# Vent noise of a microphone: limits and scaling

## 1. Model and conventions

A slit etched through a polysilicon diaphragm joins the outside air to the back cavity.

- $p$: outside sound pressure. $p_c$: cavity pressure. $\Delta=p-p_c$: pressure that drives the diaphragm.
- $R_v$: vent resistance. $C$: cavity compliance. $C_d$: diaphragm compliance (volume displaced per pressure).
- Time factor $e^{j\omega t}$, $\omega=2\pi f$. Spectral densities are one-sided, per hertz.

Premises: uniform cavity pressure; real, constant $C$; massless and lossless diaphragm; vent without inertia; outside pressure unaffected by the vent flow; classical thermal equilibrium at temperature $T$.

By Nyquist's theorem the vent carries a series noise pressure $p_n$ of density $4k_BTR_v$. Flow balance for the cavity:

$$j\omega C\,p_c=\frac{p-p_c+p_n}{R_v}+j\omega C_d\,(p-p_c).$$

Solve for $\Delta$:

$$\Delta=\frac{j\omega R_vC\,p-p_n}{1+j\omega R_v(C+C_d)}.$$

A stiff diaphragm means $C_d\to0$. This limit holds below except in section 5 and the last item of section 8.

## 2. Dimensional analysis

Use pressure, volume and time as independent dimensions. Then $k_BT$ is pressure × volume, $R_v$ is pressure × time / volume, and $C$ is volume / pressure.

**Density.** The quantities $S,\ k_BT,\ R_v,\ C,\ \omega$ form two independent groups, so

$$S=k_BT R_v\,\Phi(x),\qquad x=\omega R_vC=\frac{f}{f_c},\qquad f_c=\frac{1}{2\pi R_vC}.$$

**Total mean square.** With $\omega$ integrated out, one group is left: $\langle p_c^2\rangle C/k_BT$. It must be a pure number. Hence a finite total cannot depend on $R_v$.

## 3. Densities and their regimes

Set $p=0$ to get the vent-driven cavity pressure:

$$S_c=\frac{4k_BTR_v}{1+x^2}.$$

The signal response is $|\Delta/p|^2=x^2/(1+x^2)$. Divide $S_c$ by it to refer the noise to sound pressure:

$$\boxed{S_{in}=\frac{4k_BTR_v}{x^2}=\frac{4k_BT}{R_v\,\omega^2C^2}}$$

The factor $1+x^2$ cancels, so $S_{in}$ is one power law on both sides of $f_c$. The cavity density has two regimes:

| Regime | $S_c$ with leading correction |
|---|---|
| $x\ll1$: small $\omega$, $R_v$ or $C$ | $4k_BTR_v\,(1-x^2)$ |
| $x\gg1$: large $\omega$, $R_v$ or $C$ | $S_{in}\,(1-1/x^2)$ |

The leading forms cross at $x=1$.

- **Vary $R_v$ at fixed $\omega$:** $S_c$ rises as $R_v$, then falls as $1/R_v$. Setting $\partial S_c/\partial R_v=0$ gives $R_v=1/(\omega C)$ and a peak of $2k_BT/(\omega C)$.
- **Vary $C$ or $\omega$:** $S_c$ has a plateau, then falls as the inverse square.
- **Vary $T$ at fixed $R_v$ and $C$:** both densities are proportional to $T$.

The total follows from $\int_0^\infty df/(1+f^2/f_c^2)=\pi f_c/2$:

$$\boxed{\langle p_c^2\rangle=4k_BTR_v\cdot\frac{\pi f_c}{2}=\frac{k_BT}{C}}$$

A larger $R_v$ raises the plateau and narrows it by the same factor.

## 4. Noise in a band

Let the band run from $f_1$ to $f_2$, with $B=f_2-f_1$.

**Referred to sound pressure.** Integrate $S_{in}=k_BT/(\pi^2R_vC^2f^2)$:

$$N_{in}^2=\frac{k_BT}{\pi^2R_vC^2}\left(\frac1{f_1}-\frac1{f_2}\right)=\frac{k_BT}{\pi^2R_vC^2}\,\frac{B}{f_1f_2}.$$

With $f_2=f_1+B$ the last factor is $B/[f_1(f_1+B)]$:

- narrow band, $B\ll f_1$: $\dfrac{B}{f_1^2}\left(1-\dfrac{B}{f_1}\right)$;
- wide band, $B\gg f_1$: $\dfrac1{f_1}\left(1-\dfrac{f_1}{B}\right)$;
- crossover: $B=f_1$.

As $f_1\to0$, $N_{in}^2$ diverges while the cavity noise stays finite: the signal response vanishes as $f^2$ in power.

**In the cavity.** Integrate $S_c$:

$$N_c^2=\frac{2k_BT}{\pi C}\left[\arctan\frac{f_2}{f_c}-\arctan\frac{f_1}{f_c}\right].$$

Use $\arctan u=u-u^3/3+\dots$ for small $u$, and $\arctan u=\pi/2-\arctan(1/u)$ for large $u$:

| Regime | $N_c^2$ with leading correction |
|---|---|
| $f_c\gg f_2$ (small $R_v$) | $4k_BTR_vB\left[1-\dfrac{f_1^2+f_1f_2+f_2^2}{3f_c^2}\right]$ |
| $f_1\ll f_c\ll f_2$ | $\dfrac{k_BT}{C}\left[1-\dfrac2\pi\left(\dfrac{f_1}{f_c}+\dfrac{f_c}{f_2}\right)\right]$ |
| $f_c\ll f_1$ (large $R_v$) | $N_{in}^2\left[1-\dfrac{f_c^2}{3}\left(\dfrac1{f_1^2}+\dfrac1{f_1f_2}+\dfrac1{f_2^2}\right)\right]$ |

Equate neighbouring leading forms to find the crossovers:

- first and second row: $R_v=1/(4BC)$, or $f_c=2B/\pi$;
- second and third row: $f_c=\dfrac{\pi}{2}\dfrac{f_1f_2}{B}$, which tends to $\pi f_1/2$ for $f_2\gg f_1$.

The derivative of the bracket with respect to $f_c$ vanishes at $f_c=\sqrt{f_1f_2}$, where $N_c^2$ peaks. In contrast, $N_{in}^2$ falls as $1/R_v$ throughout.

## 5. Finite diaphragm compliance

Return to $\Delta$ in section 1. Signal and noise share the denominator, so their ratio is free of $C_d$. The boxed $S_{in}$ therefore holds for any $C_d$ within the premises.

The cavity noise does change. Its corner uses $C+C_d$, and the total becomes

$$\langle p_c^2\rangle=\frac{k_BT}{C+C_d}.$$

With $\kappa=C_d/C$:

- stiff, $\kappa\ll1$: $(k_BT/C)(1-\kappa)$;
- soft, $\kappa\gg1$: $(k_BT/C_d)(1-1/\kappa)$;
- crossover: $\kappa=1$.

## 6. Slit geometry

Let the slit have gap $g$, length $w\gg g$ in the diaphragm plane, and flow path $t$ equal to the diaphragm thickness. Premises: fully developed, incompressible, viscous flow along the whole path; no slip; no end resistance.

For a pressure drop $\delta p$ and viscosity $\mu$, the velocity profile is $u(y)=\delta p\,y(g-y)/(2\mu t)$. Integrate over the gap:

$$U=w\int_0^g u\,dy=\frac{wg^3}{12\mu t}\,\delta p,\qquad R_v=\frac{12\mu t}{wg^3}.$$

For cavity volume $V$ and gas bulk modulus $K$, $C=V/K$. Then

$$N_{in}^2=\frac{k_BT\,w\,g^3K^2}{12\pi^2\mu\,t\,V^2}\,\frac{B}{f_1f_2}.$$

Consequences for the rms value $N_{in}$:

- $N_{in}\propto g^{3/2}$. A relative gap error $\delta$ changes it by the factor $1+3\delta/2$ to first order.
- $N_{in}\propto w^{1/2}t^{-1/2}V^{-1}$ when the other dimensions stay fixed.
- At fixed corner $f_c$, $R_v$ must follow $1/C$. Then $N_{in}^2=\dfrac{2k_BTf_cK}{\pi V}\dfrac{B}{f_1f_2}$, so $N_{in}\propto V^{-1/2}$.
- Scale every length by $s$: $R_v\propto s^{-3}$ and $C\propto s^3$. The corner stays put and $N_{in}\propto s^{-3/2}$.

## 7. Crossover with a flat noise floor

Add an uncorrelated noise of constant density $S_f$, already referred to sound pressure. It equals $S_{in}$ at

$$f_x=\frac1{\pi C}\sqrt{\frac{k_BT}{R_vS_f}}.$$

The sum is $S_{in}(1+f^2/f_x^2)$ below $f_x$ and $S_f(1+f_x^2/f^2)$ above it; both forms are exact rewritings of the sum.

Over the band, the vent contributes $S_ff_x^2B/(f_1f_2)$ and the floor $S_fB$. They are equal when $f_x=\sqrt{f_1f_2}$, which means

$$R_x=\frac{k_BT}{\pi^2C^2S_ff_1f_2}.$$

For $R_v<R_x$ the vent contributes more than the floor.

## 8. Numbers for a model microphone

Conditions: $T=$ 300 K, band 20 Hz to 20000 Hz.

Assumed parameters:

- cavity volume 2 mm³; gas bulk modulus 1.4 × 10⁵ Pa; gas viscosity 1.8 × 10⁻⁵ Pa s;
- diaphragm thickness 3000 nm; slit length 0.6 mm; reference gap 1000 nm; changed gaps 500 nm and 2000 nm;
- flat floor 4 × 10⁻¹² Pa²/Hz; diaphragm compliance 10⁻¹⁵ m³/Pa, used in the last item alone.

All results belong to this model.

**Reference gap, stiff diaphragm**

- $C=$ 1.43 × 10⁻¹⁴ m³/Pa and $R_v=$ 1.08 × 10¹² Pa s/m³.
- $f_c=$ 10.3 Hz, below the band.
- At 1000 Hz, $S_{in}=$ 1.90 × 10⁻¹² Pa²/Hz.
- $N_{in}=$ 3.08 × 10⁻⁴ Pa rms. This is 23.8 dB relative to 2 × 10⁻⁵ Pa rms, without frequency weighting.
- Total cavity pressure $\sqrt{k_BT/C}=$ 5.38 × 10⁻⁴ Pa rms.
- $N_c^2/N_{in}^2=$ 0.9232. The large-$R_v$ form with its leading correction gives 0.9112.

**Change of gap**

| Gap (nm) | $R_v$ (Pa s/m³) | $f_c$ (Hz) | $N_{in}$ (Pa rms) | $N_c$ (Pa rms) |
|---|---|---|---|---|
| 500 | 8.64 × 10¹² | 1.29 | 1.09 × 10⁻⁴ | 1.09 × 10⁻⁴ |
| 1000 | 1.08 × 10¹² | 10.3 | 3.08 × 10⁻⁴ | 2.96 × 10⁻⁴ |
| 2000 | 1.35 × 10¹¹ | 82.5 | 8.72 × 10⁻⁴ | 4.95 × 10⁻⁴ |

In the last row the corner lies inside the band. There $N_{in}^2$ exceeds $k_BT/C$, while $N_c^2$ stays below it. The excess comes from dividing by a signal response smaller than one.

As $R_v$ grows, $N_{in}$ falls throughout, while $N_c$ rises to a broad maximum just below $\sqrt{k_BT/C}$ and then falls, merging with $N_{in}$ at large $R_v$. The two rms values are plotted against $R_v$ for a stiff diaphragm, with the band from 20 Hz to 20000 Hz, $T=$ 300 K and $C=$ 1.43 × 10⁻¹⁴ m³/Pa held fixed.

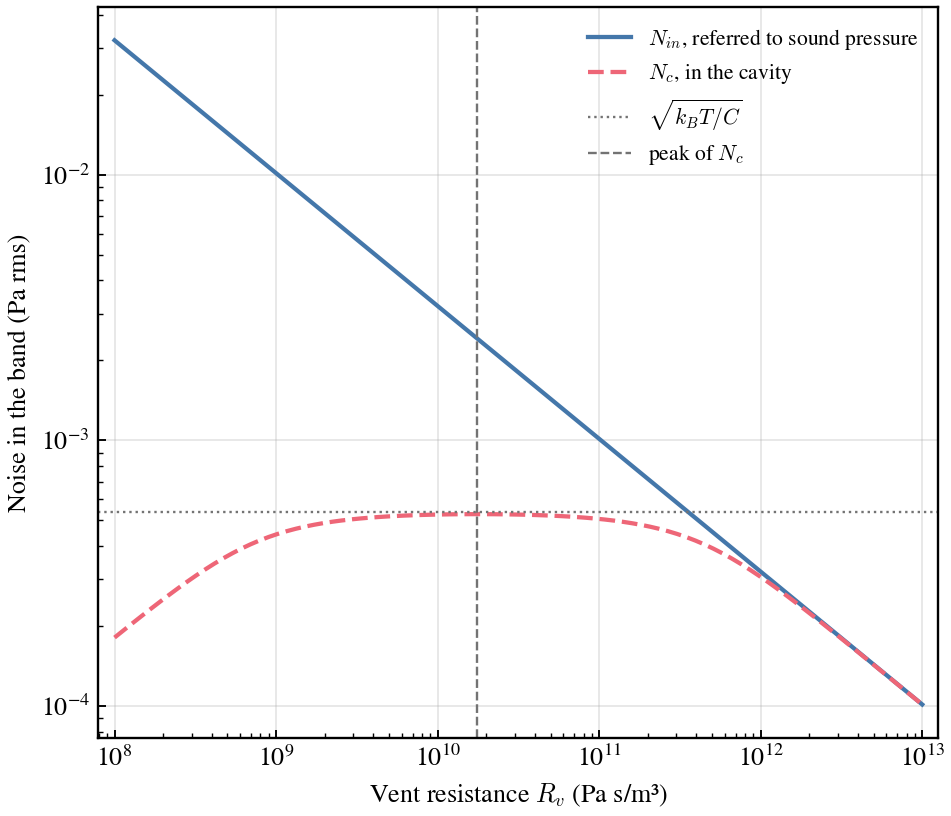

**Crossovers**

- The corner reaches the lower band edge at a gap of 1250 nm.
- The in-band cavity noise peaks at $f_c=$ 632 Hz, or $R_v=$ 1.76 × 10¹⁰ Pa s/m³.
- Vent and floor densities meet at $f_x=$ 690 Hz.
- Their band powers match at $R_x=$ 1.29 × 10¹² Pa s/m³. The reference vent has a smaller resistance, so it contributes more than the floor.
- With the diaphragm compliance included, $\kappa=$ 0.0700. The total cavity pressure drops to 5.21 × 10⁻⁴ Pa rms, while $S_{in}$ and $N_{in}$ keep their values.